\section*{Question}

\textbf{Electric dipole spin resonance in a hole dot: what is the first correction when the dot is not much smaller than the spin--orbit length?}

A carrier of mass $m$ sits in a harmonic dot of frequency $\omega_0$, with Rashba coupling $H_{\rm so}=\alpha(\boldsymbol\sigma\times\mathbf k)_z$ and a static magnetic field $B$. An electric field of amplitude $E_0$ displaces the dot by $r_0=eE_0/(m\omega_0^2)$. A Schrieffer--Wolff transformation turns this motion into an ac magnetic field of amplitude up to $2Br_0/l_{\rm so}$, where $l_{\rm so}=\hbar^2/(m\alpha)$. In the best geometry the Rabi frequency is then
\begin{equation}
\hbar\Omega_R^{(1)}=g\mu_BB\,\frac{r_0}{l_{\rm so}} .
\label{eq:first}
\end{equation}
The transformation is carried to first order in $\alpha$. Is the small parameter $r_0/l_{\rm so}$, so that I am safe if I drive weakly, or is it something else?

When I expand the transformed Zeeman term to third order, I get an extra factor $1-\frac43a^2/l_{\rm so}^2$, with $a$ the oscillator length. Is that the whole correction? Could I absorb it by using the actual spin splitting in place of $g\mu_BB$? And how large is it for a hole dot in strained Ge?

\section*{Answer}

The small parameter is the size of the dot over the spin--orbit length, $\lambda=a/l_{\rm so}$, and a weaker drive does not reduce it. The first correction multiplies Eq.~\eqref{eq:first} by $1-2\lambda^2$. Using the actual splitting accounts for half of this correction. Your expansion finds two thirds of it, and the remaining third comes from the transformed kinetic and Rashba terms together.

\subsection*{Model and premises}

Take a hole of charge $+e$ moving in the $xy$ plane, with the static magnetic field and the ac electric field both along $x$:
\begin{equation}
H=H_0+H_{\rm so}+H_Z-eE_0\,x\cos\omega t ,
\label{eq:H}
\end{equation}
\begin{equation}
H_0=\frac{p^2}{2m}+\frac{m\omega_0^2r^2}{2},\qquad
H_{\rm so}=\frac{\alpha}{\hbar}\,(\sigma_xp_y-\sigma_yp_x),\qquad
H_Z=\frac{E_Z}{2}\,\sigma_x .
\label{eq:parts}
\end{equation}
Here $E_Z=g\mu_BB$, the constants $\alpha$ and $g$ are positive, and $(r,\varphi)$ are polar coordinates in the plane. The oscillator length is $a=\sqrt{\hbar/(m\omega_0)}$, so that the ground state of $H_0$ has $\langle x^2\rangle=\langle y^2\rangle=a^2/2$. The Rabi frequency is defined by the flip probability $\sin^2(\Omega_Rt/2)$ on resonance. With this convention a transverse field $B_{\rm ac}\cos\omega t$ acting on a bare spin gives $\hbar\Omega_R=g\mu_BB_{\rm ac}/2$.

Equation~\eqref{eq:first} rests on five premises.
\begin{enumerate}
\item The hole occupies one twofold subband with an isotropic mass, and the Pauli matrices act on that pair of states. The term linear in $k$ is the whole spin--orbit coupling. The motion is two-dimensional, so the in-plane field has no orbital effect.
\item The confinement is harmonic and circular.
\item The Zeeman energy is small compared with the gap between the lowest doublet and the next level, which is $\hbar\omega_0$ at $\alpha=0$. Results are taken to leading order in $B$.
\item The drive is resonant and weak. The Rabi frequency is taken to first order in $E_0$, in the rotating-wave approximation.
\item The spin--orbit coupling is kept to first order.
\end{enumerate}
I keep the first four and drop the fifth.

\subsection*{Where the assumption enters}

The Schrieffer--Wolff transformation is a spin rotation that depends on position,
\begin{equation}
U=e^{iA},\qquad A=\frac{x\sigma_y-y\sigma_x}{l_{\rm so}} .
\label{eq:U}
\end{equation}
It commutes with the confining potential and with the drive, and it is chosen so that $-i[A,H_0]=-H_{\rm so}$. In the expansion $U^\dagger OU=O-i[A,O]-\frac12[A,[A,O]]+\dots$ the terms of first order in $\alpha$ therefore cancel from $H_0+H_{\rm so}$. The higher orders survive:
\begin{equation}
U^\dagger(H_0+H_{\rm so})U=H_0+H_2+H_3+O(\alpha^4),
\end{equation}
\begin{equation}
H_2=-\frac i2[A,H_{\rm so}]=-\frac{\hbar^2}{ml_{\rm so}^2}\left(1+\frac{\sigma_zL_z}{\hbar}\right),
\label{eq:H2}
\end{equation}
\begin{equation}
H_3=-\frac{2i}{3}[A,H_2]=-\frac{2\hbar}{3ml_{\rm so}^3}\Big(\sigma_x\{x,L_z\}+\sigma_y\{y,L_z\}\Big).
\label{eq:H3}
\end{equation}
Here $L_z=xp_y-yp_x$, and braces denote anticommutators. The terms containing $L_z$ arise because motion along $x$ and motion along $y$ couple to spin components that do not commute.

The Zeeman term can be rotated in closed form. With $\rho=r/l_{\rm so}$ one has $A^2=\rho^2$, hence $U=\cos\rho+i(A/\rho)\sin\rho$ and
\begin{equation}
U^\dagger\sigma_xU=(1-2\cos^2\!\varphi\,\sin^2\!\rho)\,\sigma_x-\sin2\varphi\,\sin^2\!\rho\;\sigma_y-\cos\varphi\,\sin2\rho\;\sigma_z .
\end{equation}
Through third order in $\alpha$ this is
\begin{equation}
U^\dagger\sigma_xU=\left(1-\frac{2x^2}{l_{\rm so}^2}\right)\sigma_x-\frac{2xy}{l_{\rm so}^2}\,\sigma_y-\frac{2x}{l_{\rm so}}\left(1-\frac{2r^2}{3l_{\rm so}^2}\right)\sigma_z .
\label{eq:rot}
\end{equation}

Premise 5 is used twice at this point. It discards $H_2$ and $H_3$, and it cuts Eq.~\eqref{eq:rot} down to $\sigma_x-2x\sigma_z/l_{\rm so}$. Replacing $x$ by its mean value $r_0\cos\omega t$ then gives a field along $z$ of amplitude $2Br_0/l_{\rm so}$, and with it Eq.~\eqref{eq:first}.

The rotation angle $2r/l_{\rm so}$ contains the position of the hole, which is spread over the dot. Even without a drive $\langle r^2\rangle=a^2$. The expansion parameter is therefore
\begin{equation}
\lambda^2=\frac{a^2}{l_{\rm so}^2}=\frac{m\alpha^2}{\hbar^3\omega_0},
\label{eq:lambda}
\end{equation}
which does not contain $E_0$. The inversion $\mathbf r\to-\mathbf r$ reverses the signs of $\alpha$ and $E_0$ and leaves the flip probability unchanged, so the relative correction is even in $\lambda$.

\subsection*{A relation that needs no expansion in $\alpha$}

Return to the untransformed Hamiltonian. Let $|0\rangle$ and $|1\rangle$ be the two eigenstates of the static part $H_s=H_0+H_{\rm so}+H_Z$ that grow out of the oscillator ground state, and let $\hbar\omega_q$ be their splitting. Write $O_{10}=\langle1|O|0\rangle$. By premise 4, a drive at $\omega=\omega_q$ gives
\begin{equation}
\hbar\Omega_R=eE_0\,|x_{10}| .
\label{eq:dipole}
\end{equation}
For harmonic confinement the equations of motion of $x$ and $p_x$ are linear:
\begin{equation}
\frac i\hbar[H_s,x]=\frac{p_x}{m}-\frac\alpha\hbar\,\sigma_y,\qquad
\frac i\hbar[H_s,p_x]=-m\omega_0^2\,x .
\end{equation}
Between the two eigenstates, $(i/\hbar)[H_s,O]$ becomes $i\omega_qO_{10}$. The second equation gives $(p_x)_{10}=im\omega_0^2x_{10}/\omega_q$, and inserting this into the first gives
\begin{equation}
x_{10}=-\,\frac{i\alpha}{\hbar}\,\frac{\omega_q}{\omega_0^2-\omega_q^2}\,(\sigma_y)_{10}.
\label{eq:x10}
\end{equation}
With $eE_0=m\omega_0^2r_0$ and $\alpha=\hbar^2/(ml_{\rm so})$, Eq.~\eqref{eq:dipole} becomes
\begin{equation}
\Omega_R=\omega_q\,\frac{r_0}{l_{\rm so}}\,\frac{|(\sigma_y)_{10}|}{1-\omega_q^2/\omega_0^2}.
\label{eq:general}
\end{equation}
Neither premise 3 nor premise 5 has been used in this step.

A classical oscillator driven at $\omega_q$ has the momentum amplitude $\hbar\,\delta k=m\omega_qr_0/(1-\omega_q^2/\omega_0^2)$. Equation~\eqref{eq:general} thus reads $\hbar\Omega_R=\alpha\,\delta k\,|(\sigma_y)_{10}|$. The spin is driven by a field of amplitude $2\alpha\,\delta k/(g\mu_B)$ along $y$, which is the Rashba field at the oscillating wave vector. At a given frequency this field is linear in $\alpha$. All higher orders reside in two properties of the static dot, the splitting $\omega_q$ and the matrix element $(\sigma_y)_{10}$.

\subsection*{One number controls both}

By premise 3, both properties follow from the lowest doublet at $B=0$. There the Hamiltonian conserves $j_z=L_z/\hbar+\sigma_z/2$ and is invariant under time reversal. In the $\sigma_z$ basis the doublet with $j_z=\pm\frac12$ has the form
\begin{equation}
\psi_+=\begin{pmatrix}u(r)\\ v(r)\,e^{i\varphi}\end{pmatrix},\qquad
\psi_-=\begin{pmatrix}-v(r)\,e^{-i\varphi}\\ u(r)\end{pmatrix}.
\end{equation}
The functions $u$ and $v$ can be chosen real, because $H_{\rm so}$ couples them through the real expressions $-\alpha u'$ and $\alpha(v'+v/r)$. They are normalised by $\int(u^2+v^2)\,d^2r=1$.

In the matrix elements of $\sigma_x$ and $\sigma_y$, the terms in $uv$ carry $e^{\pm i\varphi}$ and the terms in $v^2$ carry $e^{\pm2i\varphi}$. Both kinds vanish on angular integration, which leaves the terms in $u^2$. If $\tau_x$ and $\tau_y$ are Pauli matrices in the basis $\psi_\pm$, the projection onto the doublet is
\begin{equation}
\sigma_x\to\eta\,\tau_x,\qquad \sigma_y\to\eta\,\tau_y,\qquad \eta=\int u^2\,d^2r .
\label{eq:eta}
\end{equation}
The Zeeman term becomes $\frac12\eta E_Z\tau_x$. Its eigenstates are split by $\hbar\omega_q=\eta E_Z$, and between them $|(\sigma_y)_{10}|=\eta$. To leading order in $B$ the denominator of Eq.~\eqref{eq:general} is 1, so
\begin{equation}
\hbar\omega_q=\eta\,g\mu_BB,\qquad
\Omega_R=\eta\,\omega_q\,\frac{r_0}{l_{\rm so}}=\eta^2\,\Omega_R^{(1)} .
\label{eq:eta2}
\end{equation}

One factor $\eta$ appears because the resonance frequency is lower, so that the same displacement produces a smaller velocity. The other appears because the Rashba field acts on a spin whose in-plane components are reduced within the doublet. Substituting the actual splitting into Eq.~\eqref{eq:first} supplies the first factor and misses the second. Since $\eta$ is a probability, $\eta\le1$, and Eq.~\eqref{eq:first} is an upper bound on the Rabi frequency under premises 1 to 4.

\subsection*{Computing $\eta$}

Introduce $b_x=(x/a+iap_x/\hbar)/\sqrt2$, likewise $b_y$, and the circular combinations $b_\pm=(b_x\mp ib_y)/\sqrt2$ with occupation numbers $n_\pm$. Then $H_0=\hbar\omega_0(n_++n_-+1)$ and $L_z=\hbar(n_+-n_-)$. Using $\alpha/a=\lambda\hbar\omega_0$,
\begin{equation}
H_{\rm so}=\lambda\hbar\omega_0\Big[(b_+^\dagger-b_-)\,|{\downarrow}\rangle\langle{\uparrow}|+\text{h.c.}\Big].
\end{equation}
The states $|n_+,n_-,\sigma_z\rangle$ with $j_z=\frac12$ form a single chain, labelled by $N=n_++n_-$. The even sites $N=2n$ are $|n,n,\uparrow\rangle$, and the odd sites $N=2n+1$ are $|n+1,n,\downarrow\rangle$. The coupling connects neighbouring sites, and the signs of the basis states can be chosen to make all its elements positive. Writing the energy as $\hbar\omega_0(1+\varepsilon)$, the amplitudes obey
\begin{equation}
Nc_N+\lambda\,(t_{N-1}c_{N-1}+t_Nc_{N+1})=\varepsilon\,c_N,\qquad t_N=\sqrt{\lfloor N/2\rfloor+1},
\label{eq:chain}
\end{equation}
with $t_{-1}=0$. The quantity $\eta$ is the spin-up weight of the lowest eigenvector:
\begin{equation}
\eta=\frac{\sum_{N\ \rm even}c_N^2}{\sum_Nc_N^2}.
\label{eq:weight}
\end{equation}

Set $c_0=1$, so that $c_N$ is of order $\lambda^N$. The first three equations of the chain are
\begin{equation}
\lambda c_1=\varepsilon,\qquad
\lambda+c_1+\lambda c_2=\varepsilon c_1,\qquad
\lambda c_1+2c_2+\sqrt2\,\lambda c_3=\varepsilon c_2 .
\end{equation}
At lowest order they give $c_1=-\lambda$, $c_2=\lambda^2/2$ and $\varepsilon=-\lambda^2$, the last in agreement with the constant in Eq.~\eqref{eq:H2}. Putting these back into the second equation gives $c_1=-\lambda+\lambda^3/2$. The amplitude $c_3$ enters the weights at order $\lambda^6$, so
\begin{equation}
\eta=\frac{1+\lambda^4/4}{1+\lambda^2-3\lambda^4/4}+O(\lambda^6)=1-\lambda^2+2\lambda^4+O(\lambda^6).
\label{eq:etaseries}
\end{equation}
Squaring, as Eq.~\eqref{eq:eta2} requires, gives the result:
\begin{equation}
\boxed{\;\hbar\Omega_R=g\mu_BB\,\frac{r_0}{l_{\rm so}}\left[1-2\,\frac{a^2}{l_{\rm so}^2}+5\,\frac{a^4}{l_{\rm so}^4}+O(\lambda^6)\right].\;}
\label{eq:result}
\end{equation}
The first correction is $-2\lambda^2=-2m\alpha^2/(\hbar^3\omega_0)$. It is independent of $B$, $g$ and $E_0$. Lowering $\omega_0$ raises the displacement as $\omega_0^{-2}$, and it raises this relative loss as $\omega_0^{-1}$.

\subsection*{Why you found $4/3$}

The same coefficient follows in the Schrieffer--Wolff frame once $H_3$ is kept. To leading order in $B$, the driven oscillator is in its Gaussian ground state, moved to $X(t)=r_0\cos\omega t$ and given the momentum $m\dot X$. In this state $\langle xy\rangle$, $\langle L_z\rangle$ and $\langle\{x,L_z\}\rangle$ vanish by reflection in $y$, while
\begin{equation}
\langle x^2\rangle=\frac{a^2}{2}+X^2,\qquad
\langle xr^2\rangle=2a^2X+X^3,\qquad
\langle\{y,L_z\}\rangle=-a^2m\dot X .
\label{eq:averages}
\end{equation}
Averaging over this state is sufficient at order $\alpha^3B$. Terms of second order in the perturbations that excite the orbital motion contain either two powers of $B$ or at least four powers of $\alpha$, except for the cross term of $H_2$ with $-E_Zx\sigma_z/l_{\rm so}$. This term vanishes by reflection in $y$. Acting on the Gaussian, $L_z$ multiplies it by $(i\hbar X/a^2-m\dot X)\,y$, so $H_2$ excites orbital states odd in $y$, while $x\sigma_z$ excites states even in $y$.

Insert Eq.~\eqref{eq:averages} into Eqs.~\eqref{eq:H3} and \eqref{eq:rot}, keep the first order in $r_0$ and drop a constant. The spin Hamiltonian is
\begin{equation}
H_{\rm spin}=\frac{E_Z}{2}(1-\lambda^2)\,\sigma_x
-E_Z\frac{r_0}{l_{\rm so}}\left(1-\frac43\lambda^2\right)\sigma_z\cos\omega t
-\frac23\lambda^2\,\hbar\omega\,\frac{r_0}{l_{\rm so}}\,\sigma_y\sin\omega t .
\label{eq:spin}
\end{equation}
The first term reproduces the splitting of Eq.~\eqref{eq:eta2}. The second contains your factor. The third comes from $H_3$, which holds no Zeeman energy but is proportional to the velocity. On resonance $\hbar\omega=E_Z$ at lowest order, so this term is of the same order as the correction you kept.

In the frame rotating about $x$ at frequency $\omega$, $\sigma_z$ becomes $\sigma_z\cos\omega t+\sigma_y\sin\omega t$ and $\sigma_y$ becomes $\sigma_y\cos\omega t-\sigma_z\sin\omega t$. Averaged over a period, $\sigma_z\cos\omega t$ gives $\sigma_z/2$ and $\sigma_y\sin\omega t$ gives $-\sigma_z/2$. The resonant part of the drive is
\begin{equation}
-\frac{E_Z}{2}\,\frac{r_0}{l_{\rm so}}\left(1-\frac43\lambda^2-\frac23\lambda^2\right)\sigma_z .
\end{equation}
Its coefficient has magnitude $\hbar\Omega_R/2$, so the factor $1-2\lambda^2$ of Eq.~\eqref{eq:result} is recovered.

\subsection*{Size in a model of the strained-Ge hole dot}

I represent the hole dot by Eq.~\eqref{eq:H} with four assumed round parameters: an in-plane mass $m=0.05\,m_e$, an orbital energy $\hbar\omega_0=1$~meV, a Rashba constant $\alpha=5$~meV\,nm and an in-plane $g=0.3$. The figures below are results of this model. The operating conditions are $B=1$~T and $E_0=10$~V/cm.

The three lengths are $a=39.0$~nm, $l_{\rm so}=305$~nm and $r_0=1.52$~nm. The bare Larmor frequency is $E_Z/h=4.20$~GHz, and Eq.~\eqref{eq:first} gives $\Omega_R^{(1)}/2\pi=20.99$~MHz. The expansion parameter and the first correction are
\begin{equation}
\lambda=0.128,\qquad 2\lambda^2=3.28\,\% .
\end{equation}
The correction lowers the Rabi frequency to 20.31~MHz. The next term of Eq.~\eqref{eq:result} restores 0.135\,\% of the first-order value. Diagonalising the chain \eqref{eq:chain} numerically and using Eq.~\eqref{eq:weight} gives $\eta=0.9841$ and $\Omega_R/2\pi=20.33$~MHz.

The small parameters of premises 3 and 4 are $E_Z/\hbar\omega_0=1.74\,\%$ and $\Omega_R/\omega_q=0.492\,\%$. The denominator of Eq.~\eqref{eq:general}, which was set to 1, differs from 1 by 0.0292\,\%. That is less than a hundredth of the correction $2\lambda^2$.

Since the correction grows as $\alpha^2$, the table repeats the calculation at the same mass and confinement for three further assumed values, $\alpha=2$, $10$ and $20$~meV\,nm. The last three columns give the fractional reduction $1-\Omega_R/\Omega_R^{(1)}$ in percent. The last column uses the first 12 sites of the chain, and 24 sites give the same figures for the strongest coupling.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\alpha$ (meV\,nm) & $l_{\rm so}$ (nm) & $\lambda$ & $2\lambda^2$ & $2\lambda^2-5\lambda^4$ & $1-\eta^2$\\
\hline
2 & 762 & 0.0512 & 0.525 & 0.521 & 0.522\\
5 & 305 & 0.128 & 3.28 & 3.15 & 3.15\\
10 & 152 & 0.256 & 13.1 & 11.0 & 11.3\\
20 & 76.2 & 0.512 & 52.5 & 18.0 & 31.8\\
\hline
\end{tabular}
\end{center}

In each row the reduction from the diagonalisation lies between the one-term and two-term series. By Eq.~\eqref{eq:lambda}, the first correction reaches one tenth at $\alpha=\sqrt{\hbar^3\omega_0/(20m)}$, which is 8.73~meV\,nm for this dot. In the last row both truncations miss the reduction by more than a third of its value, and $\eta$ has to be taken from the chain.

How far in $\alpha$ can the series be trusted? The figure shows $\Omega_R/\Omega_R^{(1)}=\eta^2$ from the chain at $m=0.05\,m_e$ and $\hbar\omega_0=1$~meV, together with the two truncations of Eq.~\eqref{eq:result}, which stay close to it up to about $\alpha=8.73$~meV\,nm and then depart on opposite sides. The curve $\eta$, obtained by substituting the actual splitting into Eq.~\eqref{eq:first}, captures only about half of the reduction over the whole range.

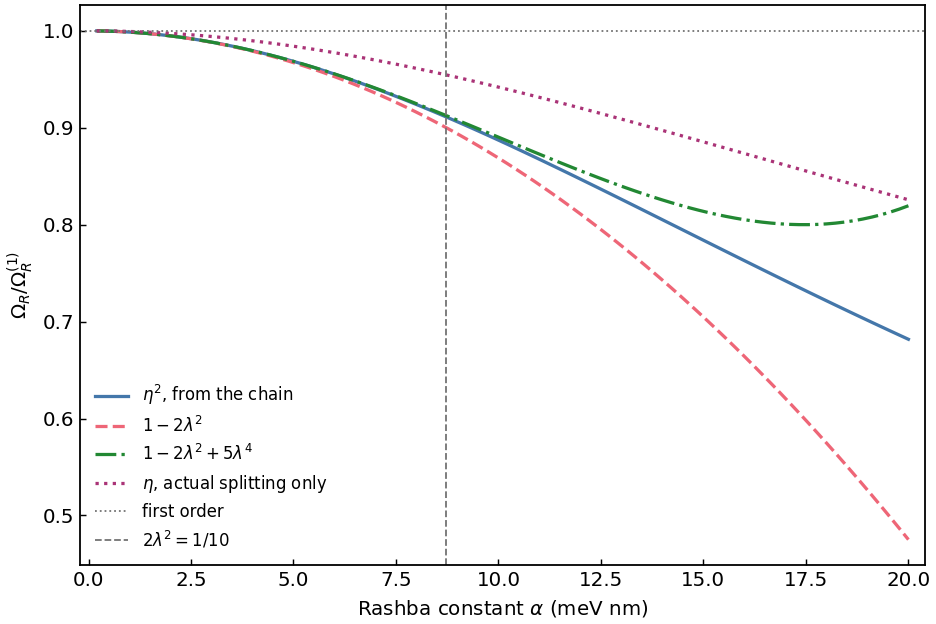

For $\alpha=5$~meV\,nm the correction has three consequences. First, the resonance lies 66.7~MHz below $E_Z/h$. This is 3.3 times the Rabi frequency $\Omega_R/2\pi$, so the drive has to be tuned to $\omega_q$ to invert the spin.

Second, suppose the drive is tuned to $\omega_q$ but the length of a $\pi$ pulse is taken from Eq.~\eqref{eq:first}. The spin then turns through $\pi\eta^2$ and remains unflipped with probability
\begin{equation}
\cos^2\frac{\pi\eta^2}{2}=\pi^2\lambda^4+O(\lambda^6).
\end{equation}
The left side equals 0.245\,\% for the model dot.

Third, suppose $\alpha$ is inferred from the ratio $\Omega_R/\omega_q$ at known $m$ and $r_0$, using the first-order relation $\Omega_R/\omega_q=r_0/l_{\rm so}$. By Eq.~\eqref{eq:eta2} the value obtained is $\eta\alpha$, which is too small by 1.59\,\%.